# Redox cycling of one molecule in a nanogap: current and shot noise

## Problem

One molecule of the couple $\mathrm{Ru(NH_3)_6^{3+/2+}}$ moves between two parallel plane electrodes. It is oxidised at the anode, crosses the gap, is reduced at the cathode, and returns. Each round trip carries one electron from the cathode to the anode.

**Conditions**

- gap width $z$ = 40 nm
- temperature $T$ = 298 K
- anode held at $\eta$ = 0.15 V above the formal potential, cathode held by the same amount below it
- averaging time $t_\mathrm{av}$ = 0.01 s

**Assumed parameters of the model**

- diffusion coefficient $D$ = 8 × 10⁻⁶ cm²/s for both oxidation states
- standard rate constant $k_0$ = 10 cm/s at both electrodes
- symmetry factor 1/2 in the Butler–Volmer law
- for comparison, a slow model couple with $k_0$ = 0.01 cm/s and everything else unchanged

**Premises.** The molecule is a point that stays in the gap, does not adsorb, and feels no electric field between the electrodes. Electron transfer against the bias is left out at first; step 7 restores it for the mean current.

**Find**

1. the mean current $i$;
2. the Fano factor $F$, defined as the long-time ratio of the variance to the mean of the number of transferred electrons;
3. the low-frequency noise density $S$ of the current, and the relative scatter of a current averaged over $t_\mathrm{av}$;
4. the same quantities, apart from the scatter, for the slow couple.

**Conventions.** $e$ is the positive elementary charge, $i$ is the magnitude of the current, and $S$ is one-sided, defined for positive frequencies. A rate constant $k$ in cm/s multiplies the probability density at the electrode, in 1/cm, to give a transfer rate in 1/s.

## Solution

### Step 1. Cut the cycle into two legs

Put the anode at $x=0$ and the cathode at $x=z$. A molecule that has just been oxidised starts at $x=0$. Its first leg ends when it is reduced at $x=z$. The second leg is the mirror image and ends with oxidation at the anode.

**Pause and predict.** Are the durations of successive legs correlated?

They are not. Each leg starts at a known place in a known oxidation state, and diffusion has no memory. The leg durations are therefore independent, so their means add and their variances add.

### Step 2. Find the distribution of one leg

Let $t$ be the time that remains until transfer at the cathode, for a molecule now at $x$. Define

$$u(x)=\langle e^{-st}\rangle .$$

Divide the gap into sites of spacing $\delta$. Hops to each neighbour have rate $D/\delta^2$. In the interior,

$$\frac{D}{\delta^2}\left[u(x+\delta)+u(x-\delta)-2u(x)\right]=s\,u(x)
\quad\longrightarrow\quad D\,u''=s\,u .$$

At the cathode site the molecule can hop back or react. The reaction rate is $k_c/\delta$, and reaction makes the remaining time zero, for which $e^{-st}=1$:

$$\frac{D}{\delta^2}\left[u(z-\delta)-u(z)\right]+\frac{k_c}{\delta}\left[1-u(z)\right]=s\,u(z).$$

**Pause and predict.** Multiply by $\delta$ and let $\delta\to0$. Which boundary condition remains?

The right-hand side vanishes, and

$$D\,u'(z)=k_c\,[1-u(z)] .$$

At the anode the oxidised molecule is reflected, so $u'(0)=0$.

The solution that satisfies the condition at $x=0$ is proportional to $\cosh(x\sqrt{s/D})$. With

$$\tau=\frac{z^2}{D},\qquad \theta=\sqrt{s\tau},\qquad c=\frac{D}{k_c z},$$

the condition at $x=z$ fixes the prefactor. For a molecule that starts at the anode,

$$u(0)=\frac{1}{\cosh\theta+c\,\theta\sinh\theta}.$$

Here $\tau$ is a time and $c$ is a pure number that compares diffusion with electron transfer.

### Step 3. Read off the mean and the variance

The logarithm of $\langle e^{-st}\rangle$ generates the cumulants:

$$\ln\langle e^{-st}\rangle=-s\langle t\rangle+\frac{s^2}{2}\,\mathrm{Var}(t)-\dots$$

Expanding the result of step 2 gives

$$-\ln u(0)=\theta^2\left(\frac12+c\right)-\theta^4\left(\frac1{12}+\frac c3+\frac{c^2}{2}\right)+\dots$$

Since $\theta^2=s\tau$, the leg that ends at the cathode has

$$\langle t\rangle=\tau\left(\frac12+c\right),\qquad
\mathrm{Var}(t)=\tau^2\left(\frac16+\frac{2c}{3}+c^2\right).$$

**Pause and predict.** What changes for the return leg?

Only the rate constant changes: $c$ becomes $a=D/(k_a z)$. For the full cycle,

$$\bar t=\tau(1+a+c)=z\left(\frac zD+\frac1{k_a}+\frac1{k_c}\right),$$

$$\sigma^2=\tau^2\left[\frac13+\frac23(a+c)+a^2+c^2\right].$$

One electron passes per cycle, so the mean current is

$$\boxed{\,i=\frac{e}{\bar t}=\frac{e}{z\left(z/D+1/k_a+1/k_c\right)}\,}$$

When $a$ and $c$ tend to zero, it tends to $eD/z^2$.

### Step 4. Turn cycle times into counting noise

Let $N$ be the number of cycles completed in time $t$, counted from the start of a cycle, and let $\varphi(s)$ be the Laplace transform of the cycle-time distribution. The Laplace transform in $t$ of the probability of exactly $N$ cycles is $\varphi^N(1-\varphi)/s$. Weighting with $e^{\lambda N}$ and summing over $N$ gives

$$\frac{1-\varphi(s)}{s\,[1-e^{\lambda}\varphi(s)]}.$$

The long-time growth of $\langle e^{\lambda N}\rangle$ is $e^{s(\lambda)t}$, where $s(\lambda)$ is the pole at which $\ln\varphi(s)=-\lambda$. To second order this condition reads

$$-s\bar t+\frac{s^2\sigma^2}{2}=-\lambda
\quad\Rightarrow\quad
s(\lambda)=\frac{\lambda}{\bar t}+\frac{\sigma^2\lambda^2}{2\,\bar t^{\,3}}+\dots$$

**Pause and predict.** The coefficient of $\lambda$ is the growth rate of the mean. What does the next term contain?

It contains half the growth rate of the variance. Hence $\langle N\rangle\to t/\bar t$ and $\mathrm{Var}(N)\to\sigma^2t/\bar t^{\,3}$, so that

$$F=\frac{\sigma^2}{\bar t^{\,2}} .$$

Insert the cycle moments and separate the value at $a=c=0$:

$$\boxed{\,F=\frac13+\frac23\,\frac{a^2-ac+c^2}{(1+a+c)^2}\,}$$

This form shows three things.

- **Diffusion limit.** For $a,c\to0$, the mean cycle time is $z^2/D$, its variance is $z^4/(3D^2)$, and $F=1/3$.
- **Small kinetic delays.** The correction to $F$ starts at second order in $a$ and $c$, whereas the correction to $i$ starts at first order.
- **Lower bound.** Because $a^2-ac+c^2=(a-c/2)^2+3c^2/4$ is not negative, $F$ does not fall below 1/3 in this model.

**Pause and predict.** What happens when electron transfer is much slower than diffusion?

For large $a$ and $c$ the cycle becomes two waiting steps with rates $k_1=k_a/z$ and $k_2=k_c/z$, and the formula tends to

$$F\to\frac{k_1^2+k_2^2}{(k_1+k_2)^2}.$$

Equal rates give 1/2. If one rate is much smaller than the other, $F$ tends to 1, the value for a Poisson process.

The charge transferred in a long time $t$ has variance $e^2Ft/\bar t$. For a one-sided spectrum the variance of the charge also tends to $St/2$. Equating the two gives

$$S=2eiF .$$

### Step 5. Insert the numbers for the fast couple

First, the rate constants. The Butler–Volmer law with symmetry factor 1/2 gives, at either electrode,

$$k_a=k_c=k=k_0\exp\left(\frac{e\eta}{2k_BT}\right).$$

The exponent contains $e\eta/(k_BT)$ = 5.84, a pure number. Therefore

$k$ = (10 cm/s) × exp(5.84/2) = 186 cm/s.

The diffusion time is

$\tau$ = (40 nm)² / (8 × 10⁻⁶ cm²/s) = (4.00 × 10⁻⁶ cm)² / (8 × 10⁻⁶ cm²/s) = 2.00 × 10⁻⁶ s.

The kinetic parameter is

$a=c$ = (8 × 10⁻⁶ cm²/s) / [(186 cm/s)(4.00 × 10⁻⁶ cm)] = 0.0108.

**Pause and predict.** Will the current or the Fano factor lie relatively closer to its diffusion limit?

The mean cycle time is

$\bar t=\tau(1+2a)$ = (2.00 × 10⁻⁶ s)(1 + 2 × 0.0108) = 2.04 × 10⁻⁶ s,

and the mean current is

$i=e/\bar t$ = (1.60 × 10⁻¹⁹ C) / (2.04 × 10⁻⁶ s) = **7.84 × 10⁻¹⁴ A**.

The diffusion limit $eD/z^2$ is 8.01 × 10⁻¹⁴ A, so kinetics lowers the current by 2.1 %.

With $a=c$ the Fano factor is

$$F=\frac13+\frac23\,\frac{a^2}{(1+2a)^2},$$

which equals **0.33341**. It exceeds 1/3 by 7.4 × 10⁻⁵, a relative change of 0.022 %. The Fano factor is the closer of the two, as the second-order correction implies.

### Step 6. Find the noise and the scatter

The low-frequency noise density is

$S=2eiF$ = 2 (1.60 × 10⁻¹⁹ C)(7.84 × 10⁻¹⁴ A)(0.333) = **8.38 × 10⁻³³ A² s**.

The unit A² s is the same as A²/Hz. The square root is 9.15 × 10⁻¹⁷ A/√Hz.

During $t_\mathrm{av}$ the mean number of cycles is

$\langle N\rangle=t_\mathrm{av}/\bar t$ = (0.01 s) / (2.04 × 10⁻⁶ s) = 4890.

This is more than a thousand cycles, and the long-time law is applied to them.

**Pause and predict.** A Poisson process with this mean would scatter by $\sqrt{\langle N\rangle}$. By what factor does the redox cycle differ?

The factor is $\sqrt F$. The standard deviation is

$\sqrt{F\langle N\rangle}$ = 40.4 electrons,

and the relative scatter of the averaged current is

$\sqrt{F/\langle N\rangle}$ = **0.825 %**.

A Poisson current of the same mean would scatter by 1.43 %. The cycle is more regular because its duration has the relative variance $\sigma^2/\bar t^{\,2}=F$ = 0.333, whereas the exponential waiting time of a Poisson process has the relative variance 1.

### Step 7. Check the mean current with back transfer

A steady-state calculation tests the mean without using cycle times. It can also include transfer against the bias. At each electrode the ratio of backward to forward rate constants is

$$b=\exp\left(-\frac{e\eta}{k_BT}\right),$$

which is 0.00291 here.

Both oxidation states have the same $D$, so the total probability density is uniform and equals $1/z$. Let $r_0$ and $r_1$ be the densities of the reduced form at the anode and the cathode. Its density is linear between them, and the cycling rate $J$ satisfies

$$J=\frac{D(r_1-r_0)}{z},$$

$$J=k_a r_0-b\,k_a\left(\frac1z-r_0\right),\qquad
J=k_c\left(\frac1z-r_1\right)-b\,k_c r_1 .$$

**Pause and predict.** What should $J$ become for $b=0$?

It should become $1/\bar t$. Eliminating $r_0$ and $r_1$ gives

$$J=\frac{1-b}{z\left[(1+b)z/D+1/k_a+1/k_c\right]},$$

which has that limit. With the present $b$, the current is $eJ$ = 7.80 × 10⁻¹⁴ A. Back transfer thus lowers the mean current by 0.57 %. The Fano factor derived above remains the result for $b=0$.

### Step 8. Repeat for the slow couple

The slow couple has

$k$ = (0.01 cm/s) × exp(5.84/2) = 0.186 cm/s,

and hence $a=c$ = 10.8.

**Pause and predict.** Its current is smaller. Is its Fano factor smaller too?

It is larger. The time now goes mainly into two waiting steps of equal rate, and $F$ moves from 1/3 towards 1/2.

How do the current and the Fano factor change as electron transfer becomes slower? The plot shows $F$ and the current relative to its diffusion limit $eD/z^2$ against $k_0$, without back transfer and with $z$ = 40 nm, $T$ = 298 K, $\eta$ = 0.15 V and $D$ = 8 × 10⁻⁶ cm²/s held fixed. Towards small $k_0$ the current falls towards zero, whereas $F$ rises from 1/3 and levels off at 1/2.

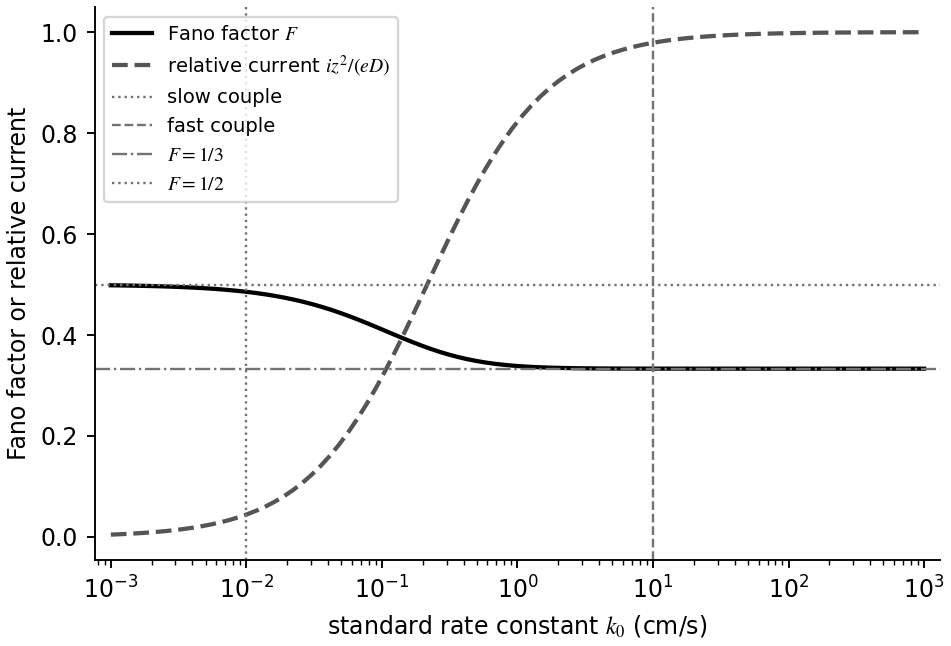

| Quantity | Fast couple | Slow couple |
|---|---|---|
| $k$ (cm/s) | 186 | 0.186 |
| $a=c$ | 0.0108 | 10.8 |
| $\bar t$ (s) | 2.04 × 10⁻⁶ | 4.51 × 10⁻⁵ |
| $i$ (A) | 7.84 × 10⁻¹⁴ | 3.55 × 10⁻¹⁵ |
| $F$ | 0.333 | 0.486 |
| $S$ (A² s) | 8.38 × 10⁻³³ | 5.52 × 10⁻³⁴ |

The slow couple has the lower noise density $S$ because its current is smaller. Its noise per unit current, $S/i=2eF$, is higher.

## Try one change yourself

Halve the gap and keep every other parameter. By what factor does each current grow?

Halving $z$ divides $\tau$ by 4 and doubles $a$. The current therefore grows by

$$\frac{i(z/2)}{i(z)}=\frac{4(1+2a)}{1+4a}.$$

This factor is 3.92 for the fast couple and 2.05 for the slow one. The diffusion limit is 4, because the crossing time scales as $z^2$. The kinetic limit is 2, because the probability density at an electrode scales as $1/z$.